\section*{Premises and conventions}

I consider one Dirac electron coupled to one quantised cavity mode, with no external drive. I want the splitting of the two lowest levels at each Dirac point, which I call the gap, and the Chern number of the lowest band of the coupled system.

\paragraph{Electron.}
The electron moves on a honeycomb lattice in the $xy$ plane, with sublattices $A$ and $B$. The Pauli matrices act on the sublattice index, with $\sigma_z=+1$ on $A$, $\sigma_z=-1$ on $B$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$. I label the two valleys by $\tau=\pm1$ and measure the wave vector $\mathbf k=k(\cos\varphi,\sin\varphi)$ from the Dirac point of each valley, along the same right-handed axes in both. In a disc around each Dirac point I take
\begin{equation}
h_\tau(\mathbf k)=\hbar v\,(\tau k_x\sigma_x+k_y\sigma_y)+\Delta\,\sigma_z ,
\label{eq:bare}
\end{equation}
where $v$ is the Fermi velocity. The sublattice mass $\Delta$ is the same in both valleys and gives a bare gap $2|\Delta|$. It is the term by which my model of graphene represents an hBN substrate. Spin does not appear, so every result holds for each spin separately.

\paragraph{Mode.}
I keep one lossless mode of angular frequency $\omega$ and write $\Omega=\hbar\omega$ for its photon energy. I take its vector potential to be uniform over the sheet and to lie in its plane:
\begin{equation}
\mathbf A=A_0\,(\mathbf u\,a+\mathbf u^*a^\dagger),\qquad [a,a^\dagger]=1,\qquad \mathbf u^*\!\cdot\mathbf u=1 .
\label{eq:A}
\end{equation}
The mean square electric field of the vacuum is then $\omega^2A_0^2$. I define the mode volume $V$, in a nondispersive medium of relative permittivity $\varepsilon_r$, by requiring the electric energy $\varepsilon_0\varepsilon_rV\omega^2A_0^2/2$ to equal $\Omega/4$, half the zero-point energy. This gives
\begin{equation}
A_0=\sqrt{\frac{\hbar}{2\varepsilon_0\varepsilon_rV\omega}} .
\label{eq:A0}
\end{equation}
A chiral cavity here means that this single mode is circularly polarised,
\begin{equation}
\mathbf u=\frac{\hat{\mathbf x}+i\lambda\hat{\mathbf y}}{\sqrt2},\qquad \lambda=\pm1 .
\label{eq:pol}
\end{equation}
Since $a$ evolves freely as $e^{-i\omega t}$, the field of helicity $\lambda=+1$ rotates from $\hat{\mathbf x}$ towards $\hat{\mathbf y}$.

\paragraph{Coupling.}
The electron has charge $-e$, and I couple it by the substitution $\hbar\mathbf k\to\hbar\mathbf k+e\mathbf A$. Equation~\eqref{eq:bare} is linear in $\mathbf k$, so the substitution produces no $\mathbf A^2$ term. A uniform field conserves $\mathbf k$ and $\tau$. Dropping the zero-point energy, I have one Hamiltonian for each of their values,
\begin{equation}
H_\tau(\mathbf k)=\Omega\,a^\dagger a+h_\tau(\mathbf k)+ev\,(\tau\sigma_xA_x+\sigma_yA_y).
\label{eq:H}
\end{equation}
It acts on the states $|s,n\rangle$, where $s=\pm1$ is the eigenvalue of $\sigma_z$ and $n$ is the photon number. I also write $|A,n\rangle$ and $|B,n\rangle$ for $s=+1$ and $s=-1$. The problem contains one electron, so no occupation of other electronic states enters it.

\paragraph{Range of parameters.}
I define the coupling energy $g$ and restrict the parameters by
\begin{equation}
g=\sqrt2\,evA_0,\qquad 0<g^2<\Omega\,(\Omega-2|\Delta|).
\label{eq:range}
\end{equation}
The inequality implies $g<\Omega$ and $|\Delta|<\Omega/2$.

\paragraph{The rest of the Brillouin zone.}
A Chern number belongs to the whole zone, which is a torus, so I need a premise about the region outside the two discs. I assume that the Hamiltonian continues smoothly over that region, and that its lowest level there is nondegenerate and has a nonzero amplitude on $|B,0\rangle$. The uncoupled lattice has this property. If its intersublattice matrix element $f(\mathbf k)$ vanishes at the Dirac points and nowhere else, its lowest state is the photon vacuum times the spinor $(-f,\ \Delta+\sqrt{\Delta^2+|f|^2})$, whose second entry is positive for $f\neq0$. My premise is that the coupling leaves this property intact outside the discs. I use it for the Chern number and not for the gaps.

\section*{Reduction to a Jaynes--Cummings problem}

Inserting \eqref{eq:A} and \eqref{eq:pol} into the last term of \eqref{eq:H} gives
\begin{equation}
ev\,(\tau\sigma_xA_x+\sigma_yA_y)=\frac{evA_0}{\sqrt2}\Big[(\tau\sigma_x+i\lambda\sigma_y)\,a+(\tau\sigma_x-i\lambda\sigma_y)\,a^\dagger\Big].
\end{equation}
I introduce the product of valley index and helicity, $\chi=\tau\lambda$. Because $\tau^2=1$,
\begin{equation}
\tau\sigma_x\pm i\lambda\sigma_y=\tau\,(\sigma_x\pm i\chi\sigma_y)=2\tau\,\sigma_{\pm\chi} .
\end{equation}
The factor 2 combines with $evA_0/\sqrt2$ into the $g$ of \eqref{eq:range}. With $K=\hbar vk$, the kinetic term has the element $\hbar v(\tau k_x-ik_y)=\tau Ke^{-i\tau\varphi}$ in row $A$ and column $B$. The Hamiltonian becomes
\begin{equation}
\begin{split}
H_\tau(\mathbf k)={}&\Omega\,a^\dagger a+\Delta\sigma_z+\tau g\,(\sigma_\chi a+\sigma_{-\chi}a^\dagger)\\
&+\tau K\,(e^{-i\tau\varphi}\sigma_++e^{i\tau\varphi}\sigma_-).
\end{split}
\label{eq:JC}
\end{equation}
At $K=0$ this is a Jaynes--Cummings Hamiltonian with the sublattice as its two-level system. I have made no rotating-wave approximation: circular polarisation makes the coefficients of $\sigma_\chi a^\dagger$ and $\sigma_{-\chi}a$ zero. An electron on sublattice $s=\chi$ can emit a photon and move to the other sublattice, while an electron on sublattice $s=-\chi$ cannot emit. The two sublattices exchange these roles between the valleys, because $\chi$ changes sign with $\tau$.

\section*{Levels at the Dirac point}

I set $K=0$ and abbreviate $\delta=\chi\Delta$, so that the mass term equals $\delta$ on sublattice $\chi$ and $-\delta$ on sublattice $-\chi$. Both parts of the coupling annihilate $|-\chi,0\rangle$. This state is therefore an eigenstate, which I call dark, with energy
\begin{equation}
E_{\rm d}=-\delta .
\label{eq:dark}
\end{equation}
The remaining states form pairs $|\chi,n-1\rangle$, $|-\chi,n\rangle$ with $n\geq1$. On each pair the Hamiltonian is
\begin{equation}
\begin{pmatrix}(n-1)\Omega+\delta&\tau g\sqrt n\\ \tau g\sqrt n&n\Omega-\delta\end{pmatrix}.
\end{equation}
The mean of the diagonal entries is $(n-\tfrac12)\Omega$ and half their difference is $\Omega/2-\delta$, so the eigenvalues are
\begin{equation}
E_n^\pm=\big(n-\tfrac12\big)\Omega\pm R_n,\qquad R_n=\sqrt{(\Omega/2-\delta)^2+ng^2}.
\label{eq:ladder}
\end{equation}
Since $\Omega/2-\delta>0$, the level that tends to $|\chi,0\rangle$ as $g\to0$ is $E_1^-$. I call it bright and write its energy as
\begin{equation}
E_{\rm b}=E_1^-=\delta-S_\tau,\qquad S_\tau=R_1-(\Omega/2-\delta)>0 .
\label{eq:bright}
\end{equation}
Its eigenvector is
\begin{equation}
|{\rm b}\rangle=\cos\theta\,|\chi,0\rangle-\tau\sin\theta\,|-\chi,1\rangle,\qquad \tan2\theta=\frac{g}{\Omega/2-\delta},
\label{eq:vec}
\end{equation}
with $0<\theta<\pi/4$. Squaring $R_1=S_\tau+\Omega/2-\delta$ gives a relation for the shift that I will use twice:
\begin{equation}
S_\tau\,(S_\tau+\Omega-2\delta)=g^2 .
\label{eq:S}
\end{equation}

Before calling the dark--bright splitting the gap, I have to show that these two levels are the lowest. First, $R_n\geq g$ and $g<\Omega$, so
\begin{equation}
E_{n+1}^--E_n^-=\Omega-\frac{g^2}{R_n+R_{n+1}}\geq\Omega-\frac g2>0 ,
\end{equation}
and the lower branch rises with $n$. Second, $E_2^->E_{\rm d}$ is equivalent to $3\Omega/2+\delta>R_2$. Both sides are positive, and the difference of their squares is
\begin{equation}
(3\Omega/2+\delta)^2-R_2^2=2\,(\Omega^2+2\Omega\delta-g^2),
\end{equation}
which is positive in both valleys by \eqref{eq:range}. Third, each $E_n^+$ exceeds $E_n^-\geq E_{\rm b}$, and it also exceeds $\Omega/2>E_{\rm d}$. Every other level thus lies above both the dark and the bright one.

\section*{The vacuum gap and its valley signs}

For $\Delta=0$ the dark level stays at zero and the bright level is pushed down by the same amount in both valleys. Equation~\eqref{eq:bright} gives the gap
\begin{equation}
D=\frac{\sqrt{\Omega^2+4g^2}-\Omega}{2}.
\label{eq:D}
\end{equation}
Equation~\eqref{eq:S} now reads $D=(g^2-D^2)/\Omega$. It shows that $D<g^2/\Omega$, and putting this bound back into its right-hand side gives
\begin{equation}
\frac{g^2}{\Omega}-\frac{g^4}{\Omega^3}<D<\frac{g^2}{\Omega}.
\label{eq:bounds}
\end{equation}
For $g\ll\Omega$ the gap is therefore $g^2/\Omega$, with a relative correction smaller than $g^2/\Omega^2$. By \eqref{eq:A0} and \eqref{eq:range},
\begin{equation}
\frac{g^2}{\Omega}=\frac{2e^2v^2A_0^2}{\hbar\omega}=\frac{e^2v^2}{\varepsilon_0\varepsilon_rV\omega^2}.
\label{eq:scale}
\end{equation}

For general $\Delta$ I need the order of the two levels as well as their distance. Each of the two states has its zero-photon part on a single sublattice, and I call it $A$-like or $B$-like accordingly. I define the signed gap $M_\tau$ as the energy of the $A$-like level minus that of the $B$-like level, so that $M_\tau=2\Delta$ without the cavity. The bright state is $A$-like for $\chi=+1$ and $B$-like for $\chi=-1$. Hence
\begin{equation}
M_\tau=\chi\,(E_{\rm b}-E_{\rm d})=\chi\,(2\delta-S_\tau)=2\Delta-\tau\lambda S_\tau .
\end{equation}
The shift $S_\tau$ itself depends on $\Delta$, so the sign is not yet evident. Multiplying by the positive quantity $\Omega+S_\tau$ and using \eqref{eq:S}, I find
\begin{equation}
(2\delta-S_\tau)(\Omega+S_\tau)=2\Omega\delta-S_\tau(S_\tau+\Omega-2\delta)=2\Omega\delta-g^2 ,
\end{equation}
and therefore
\begin{equation}
M_\tau=\frac{2\Delta-\tau\lambda\,g^2/\Omega}{1+S_\tau/\Omega}.
\label{eq:M}
\end{equation}
The denominator is positive, so the numerator fixes the sign throughout the range \eqref{eq:range}. The numerator is the signed gap of a Dirac Hamiltonian with the mass term
\begin{equation}
\Big(\Delta-\tau\lambda\,\frac{g^2}{2\Omega}\Big)\sigma_z .
\end{equation}
The substrate part has the same sign in both valleys. The cavity part has opposite signs in the two valleys, which is what I mean by a Haldane-type mass, and it reverses with the helicity. For $\Delta\neq0$ the gap closes in the valley with $\tau\lambda=\operatorname{sgn}\Delta$ when $|\Delta|$ equals
\begin{equation}
\Delta_c=\frac{g^2}{2\Omega}.
\label{eq:crit}
\end{equation}
I obtained this threshold without expanding in $g$. It lies inside the range \eqref{eq:range} when $g^2<\Omega^2/2$. The bare gap needed to close the cavity gap is $2\Delta_c=D+D^2/\Omega$, which exceeds $D$.

\section*{The lowest band away from the Dirac point}

To define a band I must show that the lowest level does not touch the next one at $K>0$. The coupling grows as the square root of the photon number, whereas $\Omega a^\dagger a$ grows linearly. By the Kato--Rellich theory of relatively bounded perturbations, $H_\tau(\mathbf k)$ is then bounded below and has a discrete spectrum, and the projector on a nondegenerate level depends smoothly on $\mathbf k$.

I expand an eigenstate of energy $E$ as
\begin{equation}
|\psi\rangle=\sum_{n\geq0}\big(d_n\,|-\chi,n\rangle+b_n\,|\chi,n\rangle\big).
\end{equation}
In \eqref{eq:JC} the kinetic element from $|\chi,n\rangle$ to $|-\chi,n\rangle$ is $\tau Ke^{i\tau\chi\varphi}=\tau Ke^{i\lambda\varphi}$. With $b_{-1}=0$, the eigenvalue equation becomes
\begin{align}
(E-n\Omega+\delta)\,d_n&=\tau Ke^{i\lambda\varphi}\,b_n+\tau g\sqrt n\;b_{n-1},\label{eq:rec1}\\
(E-n\Omega-\delta)\,b_n&=\tau Ke^{-i\lambda\varphi}\,d_n+\tau g\sqrt{n+1}\;d_{n+1}.\label{eq:rec2}
\end{align}
In the order $d_0,b_0,d_1,b_1,\dots$ this is a chain with nearest-neighbour links of magnitude $K,\ g,\ K,\ \sqrt2\,g,\dots$, and no link vanishes for $K>0$. Given $E$ and $d_0$, equation~\eqref{eq:rec1} fixes $b_0$, then \eqref{eq:rec2} fixes $d_1$, and so on along the chain. Two consequences follow. Each eigenvalue has a single eigenvector up to a factor, so no levels cross at $K>0$. Also $d_0\neq0$, since $d_0=0$ would make every amplitude vanish. Within the discs the lowest band can thus touch the next one only at a Dirac point, and it does so when $M_\tau=0$.

Next I need the relative phase of the two zero-photon amplitudes in the lowest state. The coupling has zero expectation value in any state without photons, so the variational principle, applied to the lower eigenstate of \eqref{eq:bare} times the vacuum, gives
\begin{equation}
E\leq-\sqrt{K^2+\delta^2}<-\delta\qquad(K>0).
\end{equation}
Equation~\eqref{eq:rec1} with $n=0$ gives
\begin{equation}
\frac{b_0}{d_0}=\tau\,\frac{E+\delta}{K}\,e^{-i\lambda\varphi},
\end{equation}
in which $E+\delta$ is strictly negative. Hence $b_0$ is nonzero as well. I write $\psi_A=\langle A,0|\psi\rangle$ and $\psi_B=\langle B,0|\psi\rangle$. For $\chi=+1$ the ratio $\psi_A/\psi_B$ is $b_0/d_0$ and $\lambda=\tau$. For $\chi=-1$ it is $d_0/b_0$ and $\lambda=-\tau$. Both cases give
\begin{equation}
\frac{\psi_A}{\psi_B}=-\tau\rho\,e^{-i\tau\varphi},\qquad \rho>0 .
\label{eq:wind}
\end{equation}
The phase of this ratio winds once around each Dirac point, in a sense fixed by the valley and independent of $g$, $\Delta$ and $\lambda$.

\section*{Chern number}

I take both $M_\tau$ nonzero, so that the lowest level is nondegenerate over the whole zone. With $|\psi\rangle$ the normalised lowest state of electron and mode together, my convention is
\begin{equation}
\boldsymbol{\mathcal A}=i\langle\psi|\nabla_{\mathbf k}\psi\rangle,\qquad
C=\frac1{2\pi}\int_{\rm BZ}\big(\partial_{k_x}\mathcal A_y-\partial_{k_y}\mathcal A_x\big)\,d^2k .
\end{equation}
I define gauge I by making $\psi_B$ real and positive. This gauge is smooth wherever $\psi_B\neq0$. That covers the region outside the discs by premise, and the discs without their centres by the preceding section. At a centre with $M_\tau>0$ the lowest state is $B$-like, with $|\psi_B|$ equal to $1$ or $\cos\theta$, so gauge I is smooth there too.

At a centre with $M_\tau<0$ the lowest state is $A$-like. It has $\psi_B=0$ and $\psi_A\neq0$, and gauge I is singular. On such a disc I use gauge II, in which $\psi_A$ is real and positive. It is smooth on the whole disc, because $\psi_A$ vanishes neither at the centre nor at $K>0$. By \eqref{eq:wind} the phase factor of $\psi_A$ in gauge I is $-\tau e^{-i\tau\varphi}$, so on the rim
\begin{equation}
|\psi^{\rm I}\rangle=-\tau e^{-i\tau\varphi}\,|\psi^{\rm II}\rangle,\qquad
\boldsymbol{\mathcal A}^{\rm I}=\boldsymbol{\mathcal A}^{\rm II}+\tau\,\nabla_{\mathbf k}\varphi .
\end{equation}
I now apply Stokes's theorem in gauge II to each disc with $M_\tau<0$, and in gauge I to the remainder of the torus. The boundary of the remainder consists of the same rims, traversed in the opposite sense. With each rim taken anticlockwise,
\begin{equation}
2\pi C=\sum_{\tau:\,M_\tau<0}\oint\big(\boldsymbol{\mathcal A}^{\rm II}-\boldsymbol{\mathcal A}^{\rm I}\big)\cdot d\mathbf k=-2\pi\sum_{\tau:\,M_\tau<0}\tau .
\end{equation}
The factor $(1-\operatorname{sgn}M_\tau)/2$ selects the valleys in this sum, and the two values of $\tau$ add to zero. Therefore
\begin{equation}
C=\tfrac12\big(\operatorname{sgn}M_+-\operatorname{sgn}M_-\big).
\label{eq:Csign}
\end{equation}
For $|\Delta|<\Delta_c$, equation~\eqref{eq:M} gives $\operatorname{sgn}M_\tau=-\tau\lambda$. For $|\Delta|>\Delta_c$ both signs equal that of $\Delta$. Under the stated premises the Chern number per spin is
\begin{equation}
C=\begin{cases}-\lambda,&|\Delta|<g^2/(2\hbar\omega),\\[2pt] 0,&|\Delta|>g^2/(2\hbar\omega).\end{cases}
\label{eq:C}
\end{equation}
Reversing the helicity reverses $C$. With \eqref{eq:scale}, the condition for $C\neq0$ becomes a bound on the mode volume,
\begin{equation}
V<V_c=\frac{e^2v^2}{2\varepsilon_0\varepsilon_r\omega^2|\Delta|}.
\label{eq:Vc}
\end{equation}

\section*{A linearly polarised mode}

I keep $A_0$, and with it $g$, and replace \eqref{eq:pol} by the real vector $\mathbf u=(\cos\beta,\sin\beta)$. The coupling in \eqref{eq:H} becomes
\begin{equation}
\frac{g}{\sqrt2}\,\Sigma\,(a+a^\dagger),\qquad \Sigma=\tau\sigma_x\cos\beta+\sigma_y\sin\beta .
\end{equation}
The matrix $\Sigma$ is traceless and squares to one, so its eigenvalues are $+1$ and $-1$. At $K=0$ and $\Delta=0$ it commutes with the Hamiltonian, and I can complete the square:
\begin{equation}
H_\tau(0)=\Omega\Big(a^\dagger+\frac{g\Sigma}{\sqrt2\,\Omega}\Big)\Big(a+\frac{g\Sigma}{\sqrt2\,\Omega}\Big)-\frac{g^2}{2\Omega}.
\end{equation}
For each eigenvalue of $\Sigma$ this is a displaced oscillator with levels $n\Omega-g^2/(2\Omega)$. The levels do not depend on that eigenvalue, so each is twofold degenerate. A linearly polarised mode lowers the Dirac point by $g^2/(2\Omega)$ and opens no gap, whatever the value of $g$.

For real $\mathbf u$ the valleys are also related by time reversal at any $\Delta$. Complex conjugation in the basis $|s,n\rangle$ reverses $\sigma_y$ and leaves $\mathbf A$ unchanged, while the photon parity $P=(-1)^{a^\dagger a}$ reverses $\mathbf A$. Applied to \eqref{eq:H}, they give
\begin{equation}
P\,H_\tau(\mathbf k)^*P=H_{-\tau}(-\mathbf k).
\end{equation}
Conjugation reverses the Berry curvature, and the constant unitary $P$ preserves it. Wherever the lowest level is nondegenerate, the curvatures at $(\tau,\mathbf k)$ and $(-\tau,-\mathbf k)$ are therefore opposite, and the Berry fluxes through two equal discs cancel. For circular polarisation the same operation turns $\lambda$ into $-\lambda$, so it is not a symmetry of the chiral cavity.

\section*{Numerical illustration: a model of graphene on hBN}

All parameters here are assumed, and the results are those of the model. I assume a Fermi velocity of 1000 km/s, a photon energy of 10 meV, a relative permittivity of 4, and a mode volume $V=L^2d$ with $L$ equal to 1000 nm and $d$ equal to 10 nm. I choose the helicity $\lambda=+1$.

Equation~\eqref{eq:A0} gives a root mean square vacuum field $\omega A_0$ of 476 V/cm. The coupling is $g=4.43$ meV, so that $g/\Omega=0.443$. Without a sublattice mass, \eqref{eq:D} gives the gap $D=1.68$ meV, and the bright state contains a photon with probability $\sin^2\theta=0.126$. The weak-coupling value is $g^2/\Omega=1.96$ meV, which is 17 per cent larger than $D$. The critical mass is $\Delta_c=0.980$ meV. A linearly polarised mode of the same volume lowers both Dirac-point levels by this same energy and leaves them degenerate.

For the substrate I assume two masses, 0.5 meV and 2 meV, one on each side of $\Delta_c$. The table lists the signed gaps from \eqref{eq:M} and the Chern number from \eqref{eq:Csign} for these two, for zero mass and for the threshold. All four rows satisfy \eqref{eq:range}.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Delta$ (meV) & $M_+$ (meV) & $M_-$ (meV) & $C$ per spin\\
\hline
$0$ & $-1.68$ & $1.68$ & $-1$\\
$0.5$ & $-0.813$ & $2.56$ & $-1$\\
$0.980$ & $0$ & $3.42$ & undefined\\
$2$ & $1.65$ & $5.28$ & $0$\\
\hline
\end{tabular}
\end{center}

The smaller mass narrows the gap in valley $\tau=+1$ and widens it in valley $\tau=-1$, but the signs remain opposite and $C=-1$. The larger mass makes both signs positive and $C=0$, although the cavity still makes the two valley gaps unequal. For this larger mass, \eqref{eq:Vc} gives $V_c=0.490\,V$, and \eqref{eq:range} holds for mode volumes above $0.327\,V$. Compressing the mode to a volume between these two values, at fixed frequency, inverts the gap in valley $\tau=+1$ and restores $C=-1$ per spin.

The cavity pushes the signed gaps of the two valleys to opposite sides of the bare value $2\Delta$, so that $M_+$ crosses zero at $\Delta_c=0.980$ meV and $M_-$ at $-\Delta_c$. The figure shows \eqref{eq:M} as a function of the sublattice mass for $\lambda=+1$, $\Omega=10$ meV and the original mode volume, for which $g=4.43$ meV. Between the two crossings the signs are opposite and $C=-1$, while outside them the signs agree and $C=0$.

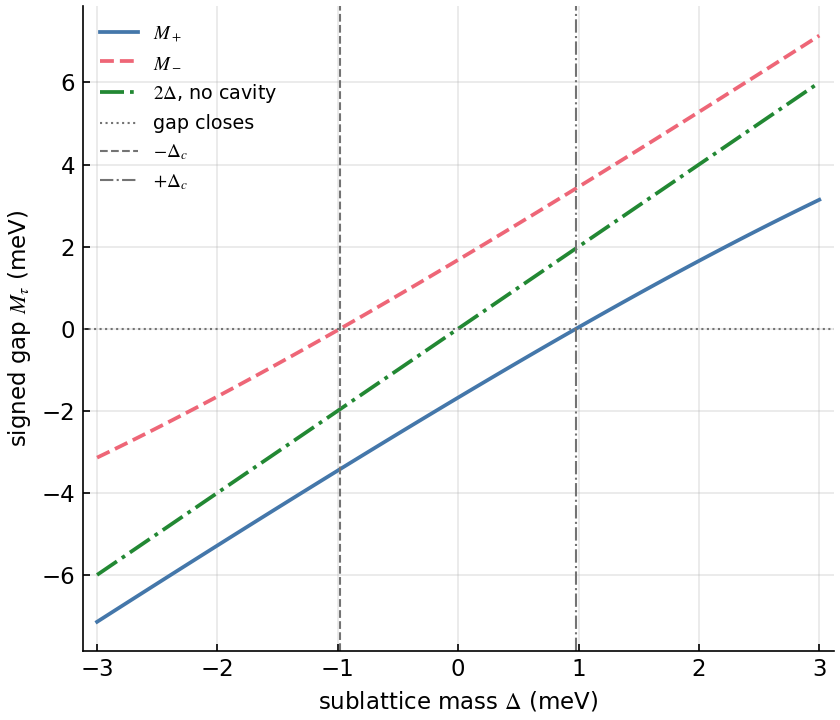

